# Office hours: how a phonon line becomes a Fano line

## The premises

**Student:** In boron-doped diamond near the metal transition I have one phonon and a continuum of hole excitations, both visible in Raman scattering. Why not add a Lorentzian to a flat background?

**Lecturer:** Adding intensities presumes that the two kinds of final state are separate eigenstates. If the Hamiltonian couples them, the eigenstates are mixtures, and the amplitudes must be added before squaring. Here are the premises of the model.

1. One initial state $|g\rangle$, with no phonon and no hole excitation present.
2. One discrete final state $|p\rangle$, holding one phonon of frequency $\omega_0$.
3. Hole excitations $|k\rangle$ of frequencies $\omega_k$, orthonormal and orthogonal to $|p\rangle$. In a large box they are dense, with $\rho(\omega)$ states per unit frequency.
4. A real coupling $V\neq0$, equal for all $k$, between $|p\rangle$ and each $|k\rangle$. The states $|k\rangle$ are not coupled to one another.
5. Real Raman amplitudes: $T_p$ from $|g\rangle$ to $|p\rangle$, and $T_e\neq 0$ from $|g\rangle$ to each $|k\rangle$.

Frequencies are measured from the initial state, so $\omega$ is the Stokes Raman shift. Energies are divided by $hc$ and stated as wavenumbers. In the space of final states

$$H=\omega_0|p\rangle\langle p|+\sum_k\omega_k|k\rangle\langle k|+V\sum_k\big(|p\rangle\langle k|+|k\rangle\langle p|\big),$$

and light prepares the unnormalised state

$$|t\rangle=T_p|p\rangle+T_e\sum_k|k\rangle .$$

**Student:** The number of states in a box depends on the size of the box. So your $V$ and $T_e$ mean nothing by themselves.

**Lecturer:** Correct. If the box doubles, $\rho$ doubles, and we let $V^2$ and $T_e^2$ halve. Then $\rho V^2$, $\rho T_e^2$ and $VT_p/T_e$ stay fixed. Watch whether the final result contains these combinations alone.

## From the golden rule to a response function

**Lecturer:** Let $|f\rangle$ be the eigenstates of the full $H$, with frequencies $\omega_f$. By Fermi's golden rule the scattered intensity is proportional to the sum of $|\langle f|t\rangle|^2\delta(\omega-\omega_f)$. I take the optical prefactors as constant across the line and choose the normalisation

$$I(\omega)=\pi\sum_f|\langle f|t\rangle|^2\,\delta(\omega-\omega_f).$$

**Student:** Why the extra $\pi$?

**Lecturer:** It makes $I$ the imaginary part of a response function without a prefactor. Define, for $\eta>0$,

$$\chi(z)=\langle t|(z-H)^{-1}|t\rangle=\sum_f\frac{|\langle f|t\rangle|^2}{z-\omega_f},\qquad z=\omega+i\eta .$$

Each term has the imaginary part

$$\operatorname{Im}\frac{1}{\omega-\omega_f+i\eta}=-\frac{\eta}{(\omega-\omega_f)^2+\eta^2}.$$

The function $\eta/(u^2+\eta^2)$ has area $\pi$ over the real line and concentrates at $u=0$ as $\eta\to0^+$, so it tends to $\pi\delta(u)$. Hence

$$I(\omega)=-\operatorname{Im}\chi(\omega+i0^+).$$

**Student:** You still need all the eigenstates.

**Lecturer:** No. The response $\chi$ needs the solution of one linear system, and that system can be solved by hand.

## Solving the coupled equations

**Lecturer:** Let $|x\rangle=x_p|p\rangle+\sum_kx_k|k\rangle$ solve $(z-H)|x\rangle=|t\rangle$. Projecting on $\langle p|$ and on $\langle k|$ gives

$$(z-\omega_0)x_p-V\sum_kx_k=T_p,\qquad (z-\omega_k)x_k-Vx_p=T_e .$$

The second equation yields

$$x_k=\frac{T_e+Vx_p}{z-\omega_k}.$$

Sum over $k$ and write $g(z)=\sum_k1/(z-\omega_k)$:

$$\sum_kx_k=(T_e+Vx_p)\,g .$$

Put this into the first equation and collect the terms in $x_p$:

$$(z-\omega_0-V^2g)\,x_p=T_p+VT_eg .$$

The response is $\chi=\langle t|x\rangle=T_px_p+T_e\sum_kx_k$. Inserting the sum gives $\chi=T_e^2g+(T_p+VT_eg)x_p$, so

$$\chi=T_e^2g+\frac{(T_p+VT_eg)^2}{z-\omega_0-V^2g}.$$

**Student:** The numerator is a square, not an absolute square. Intensities should come from absolute squares.

**Lecturer:** The absolute squares sit in the sum over eigenstates. In $\chi$ the factor $T_p+VT_eg$ appears twice for a different reason: once for the way in from $|t\rangle$ to the phonon, once for the way back. For real $V$, $T_p$ and $T_e$ the two factors are equal, and neither is conjugated. If you replaced the square by an absolute square, you would lose the interference in the imaginary part.

## The continuum limit

**Lecturer:** Now let the box grow at fixed $\eta$, so that the sum in $g$ becomes an integral, and afterwards let $\eta\to0^+$. For a density that is smooth near $\omega$, the Sokhotski–Plemelj theorem gives

$$g(\omega+i0^+)=\int\frac{\rho(x)\,dx}{\omega-x+i0^+}=R(\omega)-i\pi\rho(\omega),\qquad R(\omega)=\mathrm P\!\!\int\frac{\rho(x)\,dx}{\omega-x},$$

where P denotes the principal value. From here on $\omega$ lies inside the continuum, with $\rho(\omega)>0$.

**Student:** Does the order of the limits matter?

**Lecturer:** Yes. With $\eta\to0^+$ in a finite box, $\chi$ keeps a discrete set of poles and $I$ is a set of spikes. Taking the dense limit first makes $g$ a smooth function with a finite imaginary part.

Insert $g$ into the denominator of $\chi$:

$$\omega-\omega_0-V^2g=\omega-\omega_0-V^2R+i\pi\rho V^2 .$$

This suggests the definitions

$$\Gamma=\pi\rho V^2,\qquad \varepsilon=\frac{\omega-\omega_0-V^2R}{\Gamma},$$

so that the denominator is $\Gamma(\varepsilon+i)$. The continuum shifts the phonon by $V^2R$ and gives it the half width $\Gamma$.

In the numerator, pull out the factor $\pi\rho VT_e$:

$$T_p+VT_eg=T_p+VT_eR-i\pi\rho VT_e=\pi\rho VT_e\,(q-i),$$

$$q=\frac{T_p/V+T_eR}{\pi\rho T_e}.$$

**Student:** The sign of a state vector is arbitrary. I could replace $|p\rangle$ by $-|p\rangle$. Does $q$ change sign?

**Lecturer:** That replacement flips $T_p$ and $V$ together, so $T_p/V$ is unchanged and so is $q$. Replacing every $|k\rangle$ by $-|k\rangle$ flips $V$ and $T_e$. Then the numerator and the denominator of $q$ both change sign, and $q$ is again unchanged. The sign of $q$ is therefore a property of the coupled system, not of a phase choice.

## Taking the imaginary part

**Lecturer:** With these definitions the second term of $\chi$ becomes

$$\frac{(\pi\rho VT_e)^2(q-i)^2}{\pi\rho V^2(\varepsilon+i)}=\pi\rho T_e^2\,\frac{(q-i)^2}{\varepsilon+i}.$$

The first term is $T_e^2R-i\pi\rho T_e^2$. Its real part drops out of $I$, and

$$I=\pi\rho T_e^2\left[1-\operatorname{Im}\frac{(q-i)^2}{\varepsilon+i}\right].$$

Multiply numerator and denominator by $\varepsilon-i$:

$$\frac{(q-i)^2}{\varepsilon+i}=\frac{(q^2-1-2iq)(\varepsilon-i)}{1+\varepsilon^2}.$$

The imaginary part of the numerator is $-(q^2-1)-2q\varepsilon$. Therefore

$$I=\pi\rho T_e^2\left[1+\frac{q^2-1+2q\varepsilon}{1+\varepsilon^2}\right].$$

Over the common denominator the bracket has the numerator $\varepsilon^2+2q\varepsilon+q^2$, a perfect square. This is the Fano lineshape:

$$\boxed{\,I(\omega)=\pi\rho T_e^2\,\frac{(q+\varepsilon)^2}{1+\varepsilon^2}\,}$$

**Student:** Show me that it gives back my Lorentzian on a background when the coupling is weak.

**Lecturer:** Use the form with the bracket and let $V\to0$ at fixed $T_p$, $T_e$ and $\rho$. There are four pieces.

- The 1 gives the background $\pi\rho T_e^2$.
- The term in $q^2$ gives $(T_p+VT_eR)^2\,\Gamma/[(\omega-\omega_0-V^2R)^2+\Gamma^2]$. The Lorentzian has area $\pi$ and its width goes to zero, so the limit is $\pi T_p^2\,\delta(\omega-\omega_0)$.
- The term with $-1$ has an area proportional to $\Gamma$, which vanishes.
- The term in $2q\varepsilon$ carries the factor $q\Gamma=VT_p/T_e+V^2R$, which vanishes, times $\Delta/(\Delta^2+\Gamma^2)$ with $\Delta=\Gamma\varepsilon$. The latter tends to the principal value of $1/\Delta$, so the product tends to zero.

Your sum of two spectra is the limit $V\to0$. At finite coupling it misses the terms with $-1$ and $2q\varepsilon$.

## The zero

**Student:** Your formula vanishes at $\varepsilon=-q$. Light can excite the holes, and it can excite the phonon. How can two allowed processes produce no scattering at all?

**Lecturer:** Go back to the two linear equations and try $x_p=-T_e/V$. Then $T_e+Vx_p=0$, and the second equation is satisfied with every $x_k=0$. The drive that the phonon exerts on each hole excitation cancels the direct drive by the light. The first equation becomes $(\omega-\omega_0)(-T_e/V)=T_p$, which fixes the frequency:

$$\omega_{\rm zero}=\omega_0-\frac{VT_p}{T_e}.$$

There $\chi=T_px_p=-T_pT_e/V$ is real, so $I=0$.

**Student:** That contains no $R$. Your $q$ and your $\varepsilon$ both contain $R$.

**Lecturer:** Add them:

$$\Gamma(q+\varepsilon)=\Big(\frac{VT_p}{T_e}+V^2R\Big)+\big(\omega-\omega_0-V^2R\big)=\omega-\omega_0+\frac{VT_p}{T_e}.$$

The shift $V^2R$ cancels. The two derivations of the zero agree, even if $R$ and $\rho$ vary with frequency, provided the zero lies inside the continuum.

**Student:** What if there are other hole excitations that the phonon does not couple to?

**Lecturer:** Let them have density $\rho_2$ and Raman amplitude $T_2$. The Hamiltonian then has a separate block for them, and $\chi$ gains the term $T_2^2g_2$, where $g_2$ is built like $g$. The intensity gains $\pi\rho_2T_2^2$. If that addition is constant across the line, the zero becomes a minimum of this height. A second continuum that scatters light but does not couple to the phonon thus removes the zero.

## The maximum

**Lecturer:** For the maximum I add a premise: $\rho$ and $R$ are treated as constant across the line. Then $q$ is a constant and $\varepsilon$ is linear in $\omega$. Write $F=(q+\varepsilon)^2/(1+\varepsilon^2)$ and expand

$$(1+q^2)(1+\varepsilon^2)-(q+\varepsilon)^2=1-2q\varepsilon+q^2\varepsilon^2=(1-q\varepsilon)^2 .$$

Division by $1+\varepsilon^2$ gives

$$F=1+q^2-\frac{(1-q\varepsilon)^2}{1+\varepsilon^2}\le 1+q^2 .$$

Equality requires $q\varepsilon=1$. For $q\neq0$ the maximum is therefore $1+q^2$, reached at $\varepsilon=1/q$.

**Student:** And for $q=0$?

**Lecturer:** Then $F=1-1/(1+\varepsilon^2)$. The line is a symmetric dip down to zero. The value 1 is approached far from the line and not reached at any finite $\varepsilon$.

For $q\neq0$ the peak and the zero are related by

$$\omega_{\rm max}=\omega_0+V^2R+\frac{\Gamma}{q},\qquad \omega_{\rm max}-\omega_{\rm zero}=\Gamma\Big(q+\frac1q\Big).$$

With $q<0$ the zero lies above the peak in frequency, and with $q>0$ it lies below.

**Student:** So the peak is not at the phonon frequency, even after I correct for the shift $V^2R$.

**Lecturer:** Right. There are two displacements. The first, $V^2R$, belongs to the phonon's response. The second, $\Gamma/q$, comes from interference in the Raman process. If $T_e$ tended to zero at fixed $V$ and fixed $T_p\neq0$, then $|q|$ would grow without bound and the second displacement would vanish.

## Numbers for a boron-doped diamond model

**Student:** Give me numbers. Which of them belong to diamond?

**Lecturer:** One. The compiled TO frequency of diamond, labelled LTO, is 1332 cm$^{-1}$ (arXiv:cond-mat/0412643, temperature not stated). I use it as the uncoupled frequency $\omega_0$ of a single discrete mode. The rest are assumed parameters of a model:

- a hole continuum of uniform density $\rho$ from an assumed lower edge $a=$ 200 cm$^{-1}$ to an assumed upper edge $b=$ 5000 cm$^{-1}$;
- an assumed half width $\Gamma=$ 8 cm$^{-1}$;
- an assumed amplitude combination $s=VT_p/T_e=$ −16 cm$^{-1}$.

**Student:** You have not given $V$, $T_p$ or $T_e$.

**Lecturer:** The shape needs only $\Gamma$, $s$ and $V^2R$, because $q=(s+V^2R)/\Gamma$. These are the combinations that do not depend on the box. For the uniform continuum, set $u=\omega-x$ and keep $\eta$ finite at first:

$$\int_{\omega-b}^{\omega-a}\frac{u\,du}{u^2+\eta^2}=\frac12\ln\frac{(\omega-a)^2+\eta^2}{(b-\omega)^2+\eta^2}\;\longrightarrow\;\ln\frac{\omega-a}{b-\omega}.$$

Multiplying by $\rho V^2=\Gamma/\pi$ gives

$$V^2R(\omega)=\frac{\Gamma}{\pi}\ln\frac{\omega-a}{b-\omega}.$$

Evaluated at $\omega_0$, the shift is $V^2R=$ −2.99 cm$^{-1}$. It is negative because $\omega_0$ lies closer to the lower edge than to the upper one. The asymmetry parameter follows as $q=$ −2.37.

| Quantity | Formula | Value |
|---|---|---|
| Peak position | $\omega_0+V^2R+\Gamma/q$ | 1325.6 cm$^{-1}$ |
| Zero position | $\omega_0-s$ | 1348.0 cm$^{-1}$ |
| Peak height over the continuum level $\pi\rho T_e^2$ | $1+q^2$ | 6.64 |
| Interference displacement | $\Gamma/q$ | −3.37 cm$^{-1}$ |

The peak lies below $\omega_0$ and the zero above it. In this model the interference displacement is larger in magnitude than the shift $V^2R$. Reading the peak as the shifted phonon frequency would miss the larger part of the displacement.

Keeping the terms with $-1$ and $2q\varepsilon$ in the bracket turns your Lorentzian on a flat background into the Fano line. Both are plotted in units of $\pi\rho T_e^2$ for $\Gamma=$ 8 cm$^{-1}$ and $s=$ −16 cm$^{-1}$, with $V^2R$ held at its value at $\omega_0$. They reach the same height, but the sum peaks at the shifted phonon frequency and never drops below the continuum level, whereas the Fano line peaks at a lower frequency and falls to zero above $\omega_0$.

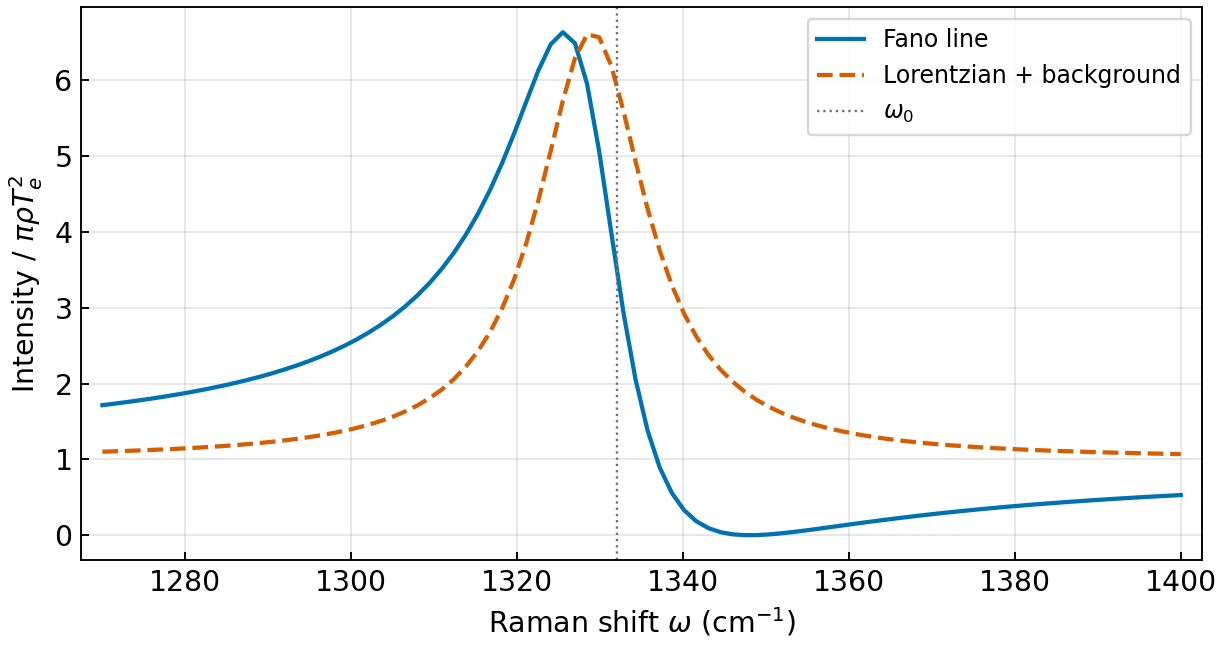

**Student:** You froze $R$ at $\omega_0$, although your own formula lets it vary.

**Lecturer:** Then let it vary. With $R(\omega)$ kept inside both $q$ and $\varepsilon$, the intensity in units of $\pi\rho T_e^2$ is

$$F(\omega)=\frac{(\omega-\omega_0+s)^2}{\Gamma^2+\big[\omega-\omega_0-V^2R(\omega)\big]^2}.$$

Setting the derivative to zero numerically moves the peak by −0.027 cm$^{-1}$ from the tabulated position, and its height becomes 6.65. The height changes by less than a hundredth of its value. The zero does not move, since $R$ cancels there.

**Student:** So for these parameters the constant-$R$ premise is supported by the model itself, and the peak, the zero and the height follow from $\Gamma$, $s$ and $V^2R$.

**Lecturer:** Yes, and the chain behind them is short: one linear system, one complex $g$, one imaginary part. The line $\pi\rho T_e^2(q+\varepsilon)^2/(1+\varepsilon^2)$ falls to zero at $\varepsilon=-q$ and, for constant $q\neq0$, rises to $1+q^2$ times the continuum level at $\varepsilon=1/q$.